# Appendix: Band-edge nonparabolicity in the Kane model with spin-orbit splitting

Near its minimum at zero wave vector, a conduction band that is isotropic and analytic in $k^2$ has the expansion

$$E=\varepsilon-\alpha\varepsilon^2+O(\varepsilon^3),\qquad \varepsilon=\frac{\hbar^2k^2}{2m}. \tag{A1}$$

Here $E$ is measured upward from the band edge, $k$ is the magnitude of the wave vector $\mathbf k$, and $m$ is the band-edge mass. The nonparabolicity coefficient $\alpha$ is an inverse energy, and a positive value means that the band bends below the parabola $E=\varepsilon$. We derive $\alpha$ in terms of the gap $E_g$, the spin-orbit splitting $\Delta$ of the valence band, and the ratio $\mu=m/m_0$, where $m_0$ is the free-electron mass.

## A.1 Premises

**Premise 1.** One electron moves in a real periodic potential $V(\mathbf r)$ with zinc-blende symmetry. The crystal is unstrained and free of external fields, and an alloy is represented by an averaged periodic potential of that symmetry. With the momentum $\mathbf p$, the Pauli matrices $\boldsymbol\sigma$ and the speed of light $c$, the Hamiltonian is

$$H=\frac{p^2}{2m_0}+V+\boldsymbol\Lambda\cdot\boldsymbol\sigma,\qquad \boldsymbol\Lambda=\frac{\hbar}{4m_0^2c^2}\,\nabla V\times\mathbf p. \tag{A2}$$

**Premise 2.** At $\mathbf k=0$ and without the spin-orbit term, the conduction state $S$ is invariant under the tetrahedral point group. The three degenerate valence states $X,Y,Z$ transform like the coordinates $x,y,z$ along the cubic axes. All four functions are chosen real and orthonormal over a unit cell. With spin they span eight states, and the Hamiltonian is restricted to this space: all remote bands are dropped.

**Premise 3.** The spin-orbit interaction is kept in its $\mathbf k=0$ form, so that its part proportional to $\mathbf k$ is dropped.

**Premise 4.** The conduction level lies above the upper valence level by $E_g>0$, the splitting obeys $\Delta\ge0$, and the momentum matrix element between conduction and valence states is nonzero.

## A.2 The eight-band matrix

By Bloch's theorem an eigenfunction is $e^{i\mathbf k\cdot\mathbf r}$ times a periodic spinor. Moving the exponential through $H$ replaces $\mathbf p$ by $\mathbf p+\hbar\mathbf k$, so the periodic spinor is an eigenfunction of

$$H(\mathbf k)=H+\frac{\hbar^2k^2}{2m_0}+\frac{\hbar}{m_0}\mathbf k\cdot\mathbf p+\frac{\hbar^2}{4m_0^2c^2}(\nabla V\times\mathbf k)\cdot\boldsymbol\sigma. \tag{A3}$$

Premise 3 removes the last term. It remains to find the matrix elements of $\mathbf p$ and $\boldsymbol\Lambda$ among $S,X,Y,Z$, which takes three steps.

First, a twofold rotation about a cubic axis reverses the two perpendicular components of $\mathbf p$ and of $\boldsymbol\Lambda$, and the two corresponding valence functions. A matrix element vanishes if any of the three such rotations changes its sign. For $\mathbf O=\mathbf p$ or $\boldsymbol\Lambda$, this leaves $\langle S|O_z|Z\rangle$ and $\langle X|O_z|Y\rangle$, their cyclic permutations in $x,y,z$, and the complex conjugates. The threefold rotation about a body diagonal makes the cyclic partners equal.

Second, both operators are Hermitian, and each is $i$ times a real differential operator. Their elements between real functions are therefore imaginary and change sign when the two functions are exchanged.

Third, the mirror $x\leftrightarrow y$ exchanges $X$ and $Y$, leaves $S$, $Z$ and $p_z$ unchanged, and reverses $\Lambda_z$, because $\boldsymbol\Lambda$ is an axial vector. It follows that $\langle S|\Lambda_z|Z\rangle=0$. It also follows that $\langle X|p_z|Y\rangle=\langle Y|p_z|X\rangle$, and by the second step this element vanishes too.

Two real constants remain, which we define by

$$P=-\frac{i\hbar}{m_0}\langle S|p_z|Z\rangle,\qquad \langle X|\Lambda_z|Y\rangle=-\frac{i\Delta}{3}. \tag{A4}$$

The common sign of $X,Y,Z$ is chosen to make $P$ positive. Within the valence states the spin-orbit term is then $(\Delta/3)\,\mathbf L\cdot\boldsymbol\sigma$, where $\mathbf L$ is the dimensionless angular momentum one in the Cartesian basis:

$$\langle X|\mathbf L\cdot\boldsymbol\sigma|Y\rangle=-i\sigma_z,\quad \langle Y|\mathbf L\cdot\boldsymbol\sigma|Z\rangle=-i\sigma_x,\quad \langle Z|\mathbf L\cdot\boldsymbol\sigma|X\rangle=-i\sigma_y. \tag{A5}$$

We take $iS$ as the conduction basis function, which makes its coupling to the valence states real. In the basis $(iS;X,Y,Z)$, with spin indices implied and $\mathbf k$ written as a column,

$$H(\mathbf k)=\frac{\hbar^2k^2}{2m_0}+\begin{pmatrix}0&P\,\mathbf k^{T}\\ P\,\mathbf k&-E_g-\dfrac{\Delta}{3}+\dfrac{\Delta}{3}\mathbf L\cdot\boldsymbol\sigma\end{pmatrix}. \tag{A6}$$

The valence level without spin-orbit coupling has been written as $-E_g-\Delta/3$. The next section shows that this puts the upper valence level at $-E_g$, as Premise 4 requires.

## A.3 Reduction to a cubic equation

The matrix (A6) is built from two scalar products: that of $\mathbf k$ with the triplet $(X,Y,Z)$, and $\mathbf L\cdot\boldsymbol\sigma$. Any rotation of $\mathbf k$ can thus be undone by a unitary rotation of the triplet and the spin. The eigenvalues are independent of the direction of $\mathbf k$, and we may take $\mathbf k$ along $z$. The state $iS{\uparrow}$ then couples to $Z{\uparrow}$ with strength $kP$ and to no other basis state.

Define $W=(X+iY){\downarrow}/\sqrt2$. Equation (A5) gives

$$\mathbf L\cdot\boldsymbol\sigma\,|Z{\uparrow}\rangle=-\sqrt2\,|W\rangle,\qquad \mathbf L\cdot\boldsymbol\sigma\,|W\rangle=-\sqrt2\,|Z{\uparrow}\rangle-|W\rangle.$$

On this pair of states the eigenvalues $\lambda$ of $\mathbf L\cdot\boldsymbol\sigma$ obey $\lambda^2+\lambda-2=0$. The roots $1$ and $-2$ belong to the light-hole and split-off states, respectively:

$$|\mathrm{lh}\rangle=\sqrt{\tfrac23}\,|Z{\uparrow}\rangle-\sqrt{\tfrac13}\,|W\rangle,\qquad |\mathrm{so}\rangle=\sqrt{\tfrac13}\,|Z{\uparrow}\rangle+\sqrt{\tfrac23}\,|W\rangle. \tag{A7}$$

By (A6) their energies at $k=0$ are $-E_g$ and $-E_g-\Delta$, which identifies $\Delta$ as the splitting. The heavy-hole state $(X+iY){\uparrow}/\sqrt2$ has $\lambda=1$ and also lies at $-E_g$. It contains no $Z$, so it is decoupled from the conduction state.

The remaining four states are $iS{\downarrow}$, $Z{\downarrow}$, $-(X-iY){\uparrow}/\sqrt2$ and $(X-iY){\downarrow}/\sqrt2$. They obey the same relations and form an identical block, so each band is doubly degenerate.

The free-electron term in (A6) is a multiple of the unit matrix. We remove it by setting

$$E'=E-\frac{\hbar^2k^2}{2m_0}=E-\mu\varepsilon. \tag{A8}$$

The couplings of $iS{\uparrow}$ to the states (A7) are $kP$ times their $Z{\uparrow}$ amplitudes. In the basis $(iS{\uparrow},\mathrm{lh},\mathrm{so})$ the shifted energy $E'$ is therefore an eigenvalue of

$$\begin{pmatrix}0&\sqrt{2/3}\,kP&\sqrt{1/3}\,kP\\ \sqrt{2/3}\,kP&-E_g&0\\ \sqrt{1/3}\,kP&0&-E_g-\Delta\end{pmatrix}.$$

Expanding the secular determinant along its first row gives

$$E'(E'+E_g)(E'+E_g+\Delta)-\tfrac23k^2P^2(E'+E_g+\Delta)-\tfrac13k^2P^2(E'+E_g)=0.$$

Collecting the last two terms yields the Kane cubic,

$$E'(E'+E_g)(E'+E_g+\Delta)=k^2P^2\left(E'+E_g+\tfrac23\Delta\right). \tag{A9}$$

## A.4 The conduction root and the band-edge mass

For $E'>-E_g$ we may divide (A9) by the two valence factors:

$$E'=\frac{k^2P^2}{3}\left[\frac{2}{E'+E_g}+\frac{1}{E'+E_g+\Delta}\right]. \tag{A10}$$

For $k>0$ the right side is positive and decreasing on this interval, while the left side increases without bound and passes through zero. There is consequently a single root in the interval, and it is positive. It is smaller than the value of the right side at $E'=0$, so it tends to zero with $k$. This root is the conduction band.

Call that value of the right side $u$:

$$u=\frac{k^2P^2}{3}\left[\frac{2}{E_g}+\frac{1}{E_g+\Delta}\right]=k^2P^2\,\frac{3E_g+2\Delta}{3E_g(E_g+\Delta)}. \tag{A11}$$

The fractions of $u$ contributed by the light-hole and split-off bands are

$$w_1=\frac{2(E_g+\Delta)}{3E_g+2\Delta},\qquad w_2=\frac{E_g}{3E_g+2\Delta},\qquad w_1+w_2=1.$$

With these weights (A10) becomes

$$E'=u\,f(E'),\qquad f(E')=\frac{w_1}{1+E'/E_g}+\frac{w_2}{1+E'/(E_g+\Delta)}. \tag{A12}$$

The function $E'-uf(E')$ is analytic near $E'=u=0$, and its derivative with respect to $E'$ equals one there. By the implicit function theorem the root is analytic in $u$, and hence in $k^2$. Together with the isotropy shown above, this establishes the form (A1).

Since $f(0)=1$, the leading term is $E'=u$. Inserting it in (A8) and comparing with (A1) gives $\varepsilon=u+\mu\varepsilon$. Both $u$ and $\varepsilon$ are proportional to $k^2$, so the relation

$$u=(1-\mu)\,\varepsilon \tag{A13}$$

holds at every $k$. With the Kane energy $E_P=2m_0P^2/\hbar^2$, equations (A11) and (A13) fix the mass:

$$\frac{m_0}{m}=1+\frac{E_P}{3}\left[\frac{2}{E_g}+\frac{1}{E_g+\Delta}\right]. \tag{A14}$$

The second term is positive, so $0<\mu<1$. Equation (A14) lets us use $m$ in place of $P$ as the third parameter of the model.

## A.5 The nonparabolicity coefficient

For $|E'|<E_g$ both fractions in (A12) can be expanded as geometric series:

$$f(E')=1-aE'+bE'^2-\dots,$$

$$a=\frac{w_1}{E_g}+\frac{w_2}{E_g+\Delta},\qquad b=\frac{w_1}{E_g^2}+\frac{w_2}{(E_g+\Delta)^2}. \tag{A15}$$

Thus $a$ is the weighted mean of the two inverse gaps, and $b$ is their weighted mean square. Substitute $E'=u+c_2u^2+c_3u^3+\dots$ into $E'=uf(E')$. The terms in $u^2$ give $c_2=-a$, and those in $u^3$ give $c_3=-ac_2+b=a^2+b$. Hence

$$E'=u-au^2+(a^2+b)u^3+O(u^4).$$

Now add the free-electron term $\mu\varepsilon$ and use (A13). The linear terms combine to $\varepsilon$, and each higher power of $u$ brings the same power of $1-\mu$:

$$E=\varepsilon-\alpha\varepsilon^2+\beta\varepsilon^3+O(\varepsilon^4),\qquad \alpha=(1-\mu)^2a,\quad \beta=(1-\mu)^3(a^2+b). \tag{A16}$$

Inserting the weights in (A15) and passing to a common denominator gives

$$a=\frac{1}{3E_g+2\Delta}\left[\frac{2(E_g+\Delta)}{E_g}+\frac{E_g}{E_g+\Delta}\right]=\frac{2(E_g+\Delta)^2+E_g^2}{E_g(E_g+\Delta)(3E_g+2\Delta)}.$$

The numerator expands to $3E_g^2+4E_g\Delta+2\Delta^2$. Under Premises 1 to 4 the nonparabolicity coefficient is therefore

$$\boxed{\;\alpha=\frac{(1-m/m_0)^2}{E_g}\,\frac{3E_g^2+4E_g\Delta+2\Delta^2}{(E_g+\Delta)(3E_g+2\Delta)}\;} \tag{A17}$$

It is positive throughout the allowed range of parameters. The factor $(1-m/m_0)^2$ appears because the share $1-\mu$ of the band-edge curvature comes from the coupling to the valence bands, and the quartic term in $k$ is quadratic in that share.

To isolate the effect of the splitting, put $r=\Delta/E_g$ and write

$$\alpha=\frac{(1-\mu)^2}{E_g}F(r),\qquad F(r)=\frac{3+4r+2r^2}{(1+r)(3+2r)}=1-\frac{r}{(1+r)(3+2r)}. \tag{A18}$$

The factor $F$ equals one at $r=0$, where the two gaps coincide, and tends to one as $r\to\infty$, where the weight $w_2$ vanishes. In both limits (A12) reduces to $E'(1+E'/E_g)=u$. Between them,

$$\frac{dF}{dr}=\frac{2r^2-3}{(1+r)^2(3+2r)^2},$$

so $F$ has a single minimum, at $r=\sqrt{3/2}$, where $F=2\sqrt6-4$. At fixed $m$ and $E_g$, spin-orbit splitting thus lowers $\alpha$ by a fraction of at most $5-2\sqrt6$, or 10.1 percent.

## A.6 Bounds on the truncated expansion

The error made by stopping at $\varepsilon^2$ can be bounded at every $k$. For $\xi\ge0$, the identity $1/(1+\xi)=1-\xi+\xi^2/(1+\xi)$ places $1/(1+\xi)$ between $1-\xi$ and $1-\xi+\xi^2$. Applied to both terms of $f$ at the conduction root, it gives

$$1-aE'\le f(E')\le1-aE'+bE'^2.$$

Multiply by $u$ and recall that $0\le E'\le u$. The left inequality yields $E'\ge u-auE'\ge u-au^2$. Using this lower bound in the term $-auE'$ of the right inequality, and $E'\le u$ in its last term, yields $E'\le u-au^2+(a^2+b)u^3$. Adding $\mu\varepsilon$ gives

$$0\le E-(\varepsilon-\alpha\varepsilon^2)\le\beta\varepsilon^3. \tag{A19}$$

The remainder is therefore at most the fraction $\beta\varepsilon/\alpha$ of the retained correction $\alpha\varepsilon^2$.

The same coefficient defines a hyperbolic dispersion $E_h$ through

$$E_h(1+\alpha E_h)=\varepsilon,\qquad E_h=\frac{\sqrt{1+4\alpha\varepsilon}-1}{2\alpha}. \tag{A20}$$

Its expansion is $\varepsilon-\alpha\varepsilon^2+2\alpha^2\varepsilon^3-\dots$, which agrees with (A16) through second order. Because $E_h\le\varepsilon$, we have $E_h=\varepsilon-\alpha E_h^2\ge\varepsilon-\alpha\varepsilon^2$.

To compare $E_h$ with the Kane root, note that $1/(1+\xi)$ is convex for $\xi\ge0$. Jensen's inequality then gives $f(E')\ge1/(1+aE')$, that is, $E'+aE'^2\ge u$. Also $(1-\mu)E=(1-\mu)E'+\mu u\ge E'$, so that $\alpha E^2\ge aE'^2$. Combining the two,

$$E+\alpha E^2\ge\mu\varepsilon+E'+aE'^2\ge\mu\varepsilon+u=\varepsilon.$$

The left side increases with $E$ and equals $\varepsilon$ at $E_h$, so $E\ge E_h$. Finally, $E'\le u$ implies $E\le\varepsilon$. The four dispersions are thus ordered at every $k$:

$$\varepsilon-\alpha\varepsilon^2\le E_h\le E\le\varepsilon. \tag{A21}$$

In particular, the hyperbola lies at least as close to the Kane root as the quadratic expansion does.

## A.7 A confined channel

For a sheet of thickness $t$ we add one premise. The lowest subband is modelled as a hard-wall standing wave with transverse wave number $\pi/t$, and its energy is the bulk conduction energy at $k^2=(\pi/t)^2+k_\parallel^2$, where $k_\parallel$ is the in-plane wave number. Then

$$\varepsilon=\varepsilon_1+\frac{\hbar^2k_\parallel^2}{2m},\qquad \varepsilon_1=\frac{\hbar^2\pi^2}{2mt^2}. \tag{A22}$$

The subband bottom is $E_1=E(\varepsilon_1)$. Define the in-plane mass by $E=E_1+\hbar^2k_\parallel^2/(2m_\parallel)+O(k_\parallel^4)$, and the thickness sensitivity by $s=-dE_1/dt$. Since $d\varepsilon_1/dt=-2\varepsilon_1/t$, the chain rule gives

$$\frac{m}{m_\parallel}=\left.\frac{dE}{d\varepsilon}\right|_{\varepsilon_1},\qquad s=\frac{2\varepsilon_1}{t}\,\frac{m}{m_\parallel}. \tag{A23}$$

The slope $dE/d\varepsilon$ is $1$ for the parabola, $1-2\alpha\varepsilon$ for the quadratic expansion, and $(1+4\alpha\varepsilon)^{-1/2}$ for the hyperbola. For the Kane root, implicit differentiation of (A12), with (A8) and (A13), gives

$$\frac{dE}{d\varepsilon}=\mu+(1-\mu)\,\frac{f(E')}{1-u\,df/dE'}. \tag{A24}$$

For $k>0$ we have $0<f<1$ and $df/dE'<0$, so this slope lies between $\mu$ and one. Nonparabolicity therefore raises the in-plane mass above $m$ and divides the thickness sensitivity by the same factor. To first order in $\varepsilon_1$ that factor is $1+2\alpha\varepsilon_1$.

## A.8 Numerical illustration

Consider a model of an $\mathrm{In}_{0.53}\mathrm{Ga}_{0.47}\mathrm{As}$ channel of thickness $t$ = 10 nm that obeys the premises above. Its parameters are assumed round values: $E_g$ = 0.75 eV, $\Delta$ = 0.35 eV and $m/m_0$ = 0.04. All results below are those of this model.

Equation (A14) gives $E_P$ = 20.1 eV, or $P$ = 0.876 eV nm. The weights are $w_1$ = 0.746 and $w_2$ = 0.254. The ratio $r$ = 0.467 gives $F$ = 0.919, and the mass factor is $(1-\mu)^2$ = 0.922. These two factors reduce $1/E_g$ = 1.33 eV$^{-1}$ to

$\alpha$ = 1.13 eV$^{-1}$.

The third-order coefficient of (A16) is $\beta$ = 2.69 eV$^{-2}$. For this thickness the expansion parameter is $\alpha\varepsilon_1$ = 0.106, and (A22) to (A24) give the following subband properties.

| Dispersion | $E_1$ (meV) | $m_\parallel/m_0$ | $s$ (meV/nm) |
|---|---|---|---|
| Parabola | 94.01 | 0.0400 | 18.80 |
| Quadratic expansion (A1) | 84.03 | 0.0508 | 14.81 |
| Hyperbola (A20) | 85.71 | 0.0477 | 15.75 |
| Kane root (A9) | 85.78 | 0.0476 | 15.79 |

The energies follow the order (A21). The quadratic expansion lies 1.75 meV below the Kane root, within the bound $\beta\varepsilon_1^3$ = 2.23 meV of (A19), and the hyperbola lies 0.070 meV below it. Setting $\Delta=0$ at the same $m$ and $E_g$ would raise $\alpha$ to 1.23 eV$^{-1}$ and lower the Kane root by 0.61 meV.

The hyperbola and the Kane root nearly coincide as they bend below the parabola in the figure, which shows the four dispersions against $\varepsilon$ for $E_g$ = 0.75 eV, $\Delta$ = 0.35 eV and $m/m_0$ = 0.04. The quadratic expansion is still close to them at the channel's $\varepsilon_1$ = 94.0 meV, but it then falls away and passes through a spurious maximum at $\varepsilon=1/(2\alpha)$ = 443 meV.

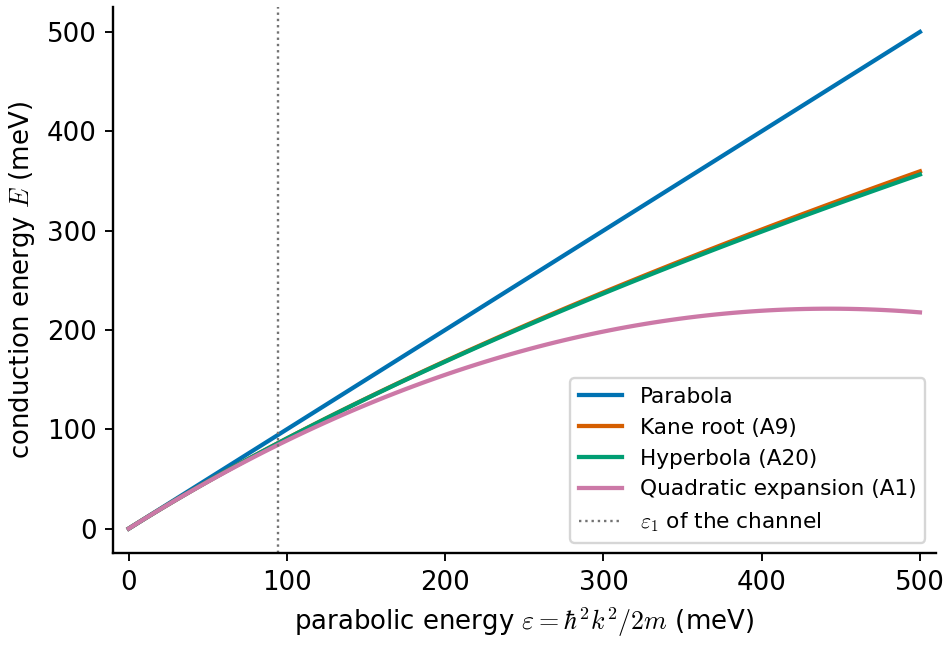

With the splitting included, the Kane root puts the subband bottom of the model channel 8.23 meV below the parabolic value. It raises the in-plane mass by 19 percent and lowers the thickness sensitivity by 16 percent.